## Appendix: Curvature error of a straight Ellingham line in a six-oscillator model of GeO₂ formation

### General statement

For $\mathrm{Ge(s)}+\mathrm{O_2(g)}\to\mathrm{GeO_2(s)}$, let $\Delta G(T)$ be the standard reaction Gibbs energy per mole of $\mathrm{O_2}$. The Ellingham line tangent at $T_0$ is

$$L(T)=\Delta G(T_0)-\Delta S(T_0)\,(T-T_0),$$

and its error is defined here as true value minus line, $\delta=\Delta G-L$. At fixed pressure $d^2\Delta G/dT^2=-\Delta C_p/T$. If no phase transition lies between $T_0$ and $T$, Taylor's theorem with integral remainder gives

$$\delta(T)=-\int_{T_0}^{T}\frac{T-T'}{T'}\,\Delta C_p\,dT'.$$

For constant $\Delta C_p$ this becomes

$$\delta(T)=\Delta C_p\left[T-T_0-T\ln\frac{T}{T_0}\right].\qquad (1)$$

Expansion in $u=(T-T_0)/T_0$ yields

$$\delta=-\frac{\Delta C_p\,(T-T_0)^2}{2T_0}\left[1-\frac{u}{3}+O(u^2)\right].\qquad (2)$$

With pure solids at unit activity and an ideal gas, equilibrium requires $\Delta G=RT\ln(p_{\mathrm{O_2}}/p^\circ)$. The error of $\ln p_{\mathrm{O_2}}$, again true minus line, is therefore $\delta/(RT)$.

### Model

One $\mathrm{O_2}$ molecule leaves the gas, and its two atoms become bound at fixed sites in the oxide. The model rests on these premises:

- The two bound atoms form six classical harmonic oscillators of one frequency $\omega$, independent of pressure. The assumed quantum is $\hbar\omega=$ 20 meV.
- The vibrational modes of the germanium atom are the same before and after the reaction, so their contributions cancel.
- The $pV$ terms of the solids are set to zero.
- The gas is ideal. Its molecule is a classical rigid rotor of two identical atoms with a nondegenerate electronic state, a mass $m=$ 32 amu and an assumed rotational temperature $\theta=$ 2 K.
- The reaction lowers the energy, apart from thermal motion, by an assumed $\varepsilon=$ 6 eV per molecule.

Each oscillator has the partition function $kT/\hbar\omega$. The rotor has $T/(2\theta)$, where the 2 is the symmetry number. At the standard pressure $p^\circ=$ 10⁵ Pa, the chemical potentials per molecule, without the cancelling germanium terms, are

$$\mu_{\rm ox}=-\varepsilon+6kT\ln\frac{\hbar\omega}{kT},\qquad \mu_{\rm gas}^\circ=-kT\ln q(T),$$

$$q(T)=\frac{kT}{p^\circ\Lambda^3}\,\frac{T}{2\theta},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

### Closed solution

Since $\Lambda^{-3}\propto T^{3/2}$, the function $q$ grows as $T^{7/2}$. The six oscillators contribute $-6\ln T$ to $\Delta G/(RT)$ and the gas contributes $+\tfrac72\ln T$. Hence

$$\Delta G(T)=-N_A\varepsilon+RT\left[g_0-\frac52\ln\frac{T}{T_0}\right],$$

$$g_0=6\ln\frac{\hbar\omega}{kT_0}+\ln q(T_0).$$

Differentiation gives

$$\Delta S(T_0)=R\left(\frac52-g_0\right),\qquad \Delta C_p=-T\frac{d^2\Delta G}{dT^2}=\frac52R.$$

The heat capacity difference is thus $6R$ for the bound atoms minus $\tfrac72R$ for the gas, independent of temperature. The tangent is

$$L(T)=-N_A\varepsilon+RTg_0-\frac52R(T-T_0).$$

Subtraction removes both $\varepsilon$ and $g_0$:

$$\delta(T)=\frac52R\left[T-T_0-T\ln\frac{T}{T_0}\right].$$

This is equation (1) with $\Delta C_p=\tfrac52R$. The frequency, mass, rotational temperature and binding energy fix the line, while the error depends on the heat capacity difference and the two temperatures.

### Numbers from 298 K to 800 K

The model gives $\Delta C_p=$ 20.8 J/(mol K) and $\Delta S(T_0)=$ −134 J/(mol K). At 800 K it gives

- $\Delta G=$ -471.61 kJ/mol from the partition functions,
- $L=$ -465.62 kJ/mol from the tangent,
- $\delta=$ -5.99 kJ/mol from their difference.

The corresponding values of $\ln(p_{\mathrm{O_2}}/p^\circ)$ are -70.902 and -70.002. The model's equilibrium pressure is therefore 0.407 times the value read from the line.

The table compares equation (1) with the leading term of equation (2), $\delta_2=-\Delta C_p(T-T_0)^2/(2T_0)$.

| $T$ (K) | $\delta$ (kJ/mol) | $\delta_2$ (kJ/mol) | $\delta_2/\delta$ | $\delta/(RT)$ |
|---|---|---|---|---|
| 350 | −0.0893 | −0.0943 | 1.06 | −0.0307 |
| 500 | −1.18 | −1.42 | 1.21 | −0.284 |
| 800 | −5.99 | −8.79 | 1.47 | −0.900 |

The quadratic term replaces $1/T'$ in the integral by $1/T_0$. For $T>T_0$ this enlarges the integrand, so $|\delta_2|>|\delta|$. The ratio tends to 1 as $T\to T_0$, in accordance with equation (2). For the extrapolation to 800 K, the logarithmic form (1) reproduces the model's error, whereas the quadratic term overstates its magnitude by 46.8 percent.

The sign follows from the same integral: a positive constant $\Delta C_p$ places the true curve below its tangent on both sides of $T_0$, and a negative one places it above. In this model $\Delta C_p$ is positive, so the straight line gives too high an equilibrium oxygen pressure.

Both error curves reach their maximum, zero, at the point of tangency $T_0=$ 298 K. They show $\delta$ from equation (1) and its quadratic term $\delta_2$ against $T$, with $T_0$ and $\Delta C_p=$ 20.8 J/(mol K) held fixed. Above $T_0$ the quadratic term falls increasingly below $\delta$, while below $T_0$ it lies above $\delta$.

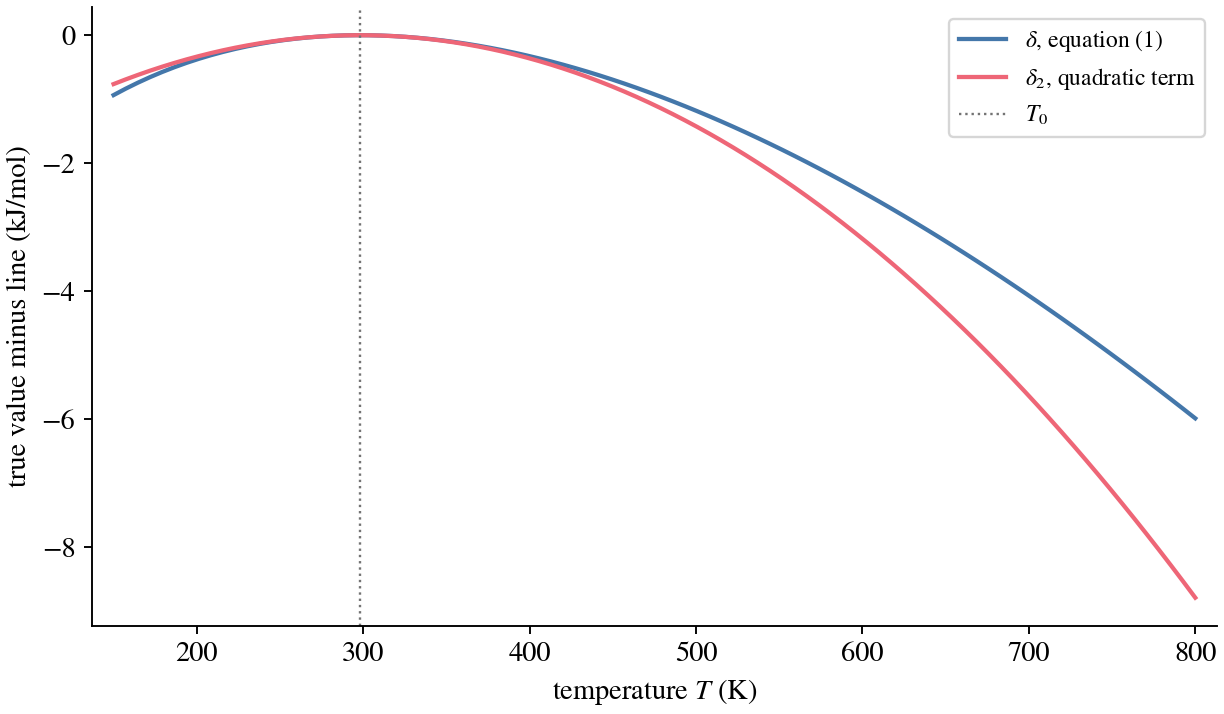

